Dear colleague,

Your film reading gives a clamped coefficient, and the bulk table lists a free one. The comparison needs a conversion, derived below.

**Conventions and data.** Axis 3 is the film normal and the poling direction, and the film is isotropic in its plane. Strains $S_i$, stresses $T_i$, field $E_3$ and displacement $D_3$ are small changes from the poled state, with no shear and no in-plane field. Then

$$S_1=s_{11}^E T_1+s_{12}^E T_2+s_{13}^E T_3+d_{31}E_3,$$
$$S_2=s_{12}^E T_1+s_{11}^E T_2+s_{13}^E T_3+d_{31}E_3,$$
$$S_3=s_{13}^E(T_1+T_2)+s_{33}^E T_3+d_{33}E_3,$$
$$D_3=d_{31}(T_1+T_2)+d_{33}T_3+\varepsilon_{33}^T E_3.$$

For bulk PZT 52/48 I use a model ceramic with these assumed constants, so the results are the model's:

| Assumed constant | Value |
|---|---|
| $d_{33}$ | 220 pm/V |
| $d_{31}$ | −90 pm/V |
| $s_{11}^E$ | 0.014 GPa⁻¹ |
| $s_{12}^E$ | −0.004 GPa⁻¹ |
| $s_{13}^E$ | −0.006 GPa⁻¹ |
| $\varepsilon_{33}^T/\varepsilon_0$ | 750 |

The film is assumed to have the bulk compliances, and its $d_{31}$ and $d_{33}$ are assumed to be the bulk values times one common factor $r$. The task is to find $r$ from two made-up readings on a film 1000 nm thick on silicon:

- With 5 V applied along the poling direction, the film thickens by 0.53 nm. This is the difference between the displacements of its two faces.
- With the electrodes short-circuited and the wafer bent, $D_3/(S_1+S_2)$ is −8.5 C/m².

The top face is free, so $T_3=0$ in both.

## The attempt, which is wrong

> **Wrong from here to the end of this box.** The field is $E_3=V/t$ and the strain is $S_3=\Delta t/t$, so the slope is $\Delta t/V$, or 106 pm/V. The film obeys
> $$S_3=r\,d_{33}E_3 .$$
> Hence $r=\Delta t/(V d_{33})$, which is 0.482. The film has lost more than half of its piezoelectric activity.

## The symptom

The second reading also gives $r$. With $E_3=0$ and $T_3=0$, adding the first two constitutive equations gives $S_1+S_2=(s_{11}^E+s_{12}^E)(T_1+T_2)$, while $D_3=d_{31}(T_1+T_2)$. For bulk constants the ratio is therefore

$$\frac{D_3}{S_1+S_2}=\frac{d_{31}}{s_{11}^E+s_{12}^E},$$

which is −9.00 C/m². Your reading divided by this number gives $r$ as 0.944. One film cannot have both factors.

## The faulty line

The faulty line is $S_3=r\,d_{33}E_3$. With $T_3=0$, the third constitutive equation reduces to it if $T_1+T_2=0$. The sum of the first two equations then gives $S_1+S_2=2r\,d_{31}E_3$. This sum is not zero, but the substrate holds $S_1=S_2=0$. The slope $\Delta t/V$ is thus a clamped coefficient, and the attempt divided it by a free one.

## The mended derivation

Take bulk constants first, with $S_1=S_2=0$ and $T_3=0$. By symmetry $T_1=T_2$, and the first equation gives

$$T_1=-\frac{d_{31}}{s_{11}^E+s_{12}^E}\,E_3\equiv-e_{31,f}\,E_3 .$$

This $e_{31,f}$ is the same ratio as in the bending measurement. Inserting $T_1=T_2$ into the third equation gives $S_3=d_{33,f}E_3$ with

$$d_{33,f}=d_{33}-\frac{2d_{31}s_{13}^E}{s_{11}^E+s_{12}^E}.$$

Inserting it into the fourth gives $D_3=\varepsilon_{33,f}E_3$ with

$$\varepsilon_{33,f}=\varepsilon_{33}^T-\frac{2d_{31}^2}{s_{11}^E+s_{12}^E}=\varepsilon_{33}^T(1-k_p^2),\qquad k_p^2=\frac{2d_{31}^2}{\varepsilon_{33}^T(s_{11}^E+s_{12}^E)}.$$

The stiffness form gives a second route. With $S_1=S_2=0$,

$$T_3=c_{33}^E S_3-e_{33}E_3,\qquad T_1=c_{13}^E S_3-e_{31}E_3 .$$

Setting $T_3=0$ yields $S_3=(e_{33}/c_{33}^E)E_3$, and the second relation then fixes $T_1$. Comparison with the first route gives

$$d_{33,f}=\frac{e_{33}}{c_{33}^E},\qquad e_{31,f}=e_{31}-e_{33}\frac{c_{13}^E}{c_{33}^E}.$$

For the model ceramic $d_{33,f}$ is 112 pm/V, $k_p^2$ is 0.244, and $\varepsilon_{33,f}/\varepsilon_0$ is 567. Here $d_{31}$ and $s_{13}^E$ are both negative and $s_{11}^E+s_{12}^E$ is positive, so clamping lowers the thickness response.

Multiplying $d_{31}$ and $d_{33}$ by $r$ multiplies $d_{33,f}$ by $r$ as well. The correct line is therefore

$$S_3=r\,d_{33,f}E_3,\qquad r=\frac{\Delta t}{V\,d_{33,f}},$$

which gives 0.946. This agrees with the bending value 0.944 to within one percent.

The two readings also give the film's own free coefficient without the premise of a common factor. Written for the film's own constants, the formula for $d_{33,f}$ becomes

$$d_{33}^{\text{film}}=d_{33,f}^{\text{film}}+2s_{13}^E\,e_{31,f}^{\text{film}},$$

and the result is 208 pm/V.

## Does the silicon hold the film?

Let the wafer be 0.5 mm thick, with its cube axes along the film axes, and let it be held flat during the voltage measurement. Film and wafer share a uniform in-plane strain $S$, and the wafer faces are free of normal stress. The wafer stress is then $MS$ with

$$M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.$$

The compiled values for silicon (Oses 2018) are $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa, so $M$ is 180 GPa. With film thickness $t$ and wafer thickness $H$, zero net in-plane force requires

$$\frac{S-d_{31}E_3}{s_{11}^E+s_{12}^E}\,t+MSH=0,\qquad \frac{S}{d_{31}E_3}=\frac{1}{1+M(s_{11}^E+s_{12}^E)H/t}.$$

This ratio is 0.00111. The lateral stress falls by the same fraction, which raises $d_{33,f}$ of the model ceramic by 0.12 pm/V.

How thick must the silicon be to hold the film? The plot shows $S_3/E_3$ of the model ceramic against the wafer thickness $H$, for a film 1000 nm thick and a wafer held flat. The coefficient falls from the free value $d_{33}$ to the clamped value $d_{33,f}$, passing midway between them at $H=t/[M(s_{11}^E+s_{12}^E)]$, which is 0.55 µm.

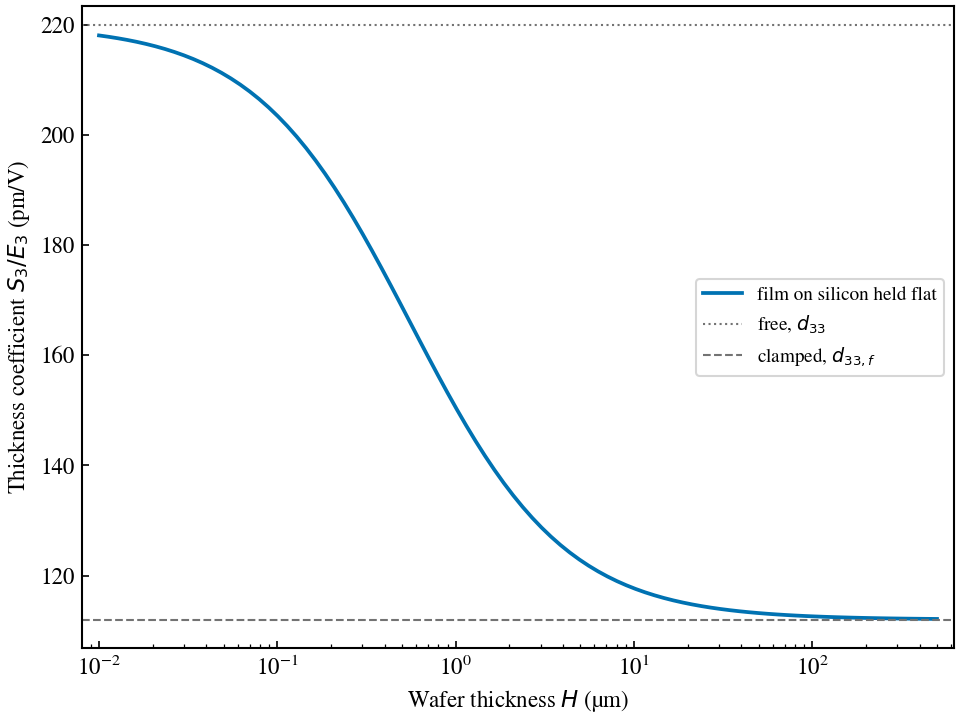

## The size of the error

| Quantity | Wrong attempt | Mended |
|---|---|---|
| Bulk coefficient used for comparison | 220 pm/V | 112 pm/V |
| Factor $r$ | 0.482 | 0.946 |
| Free $d_{33}$ of the film, $r\,d_{33}$ | 106 pm/V | 208 pm/V |

The wrong factor is the right one times $d_{33,f}/d_{33}$, so it is too low by 49.1 %. The reading corresponds to a loss of activity of 5.4 %, whereas the attempt reported 52 %.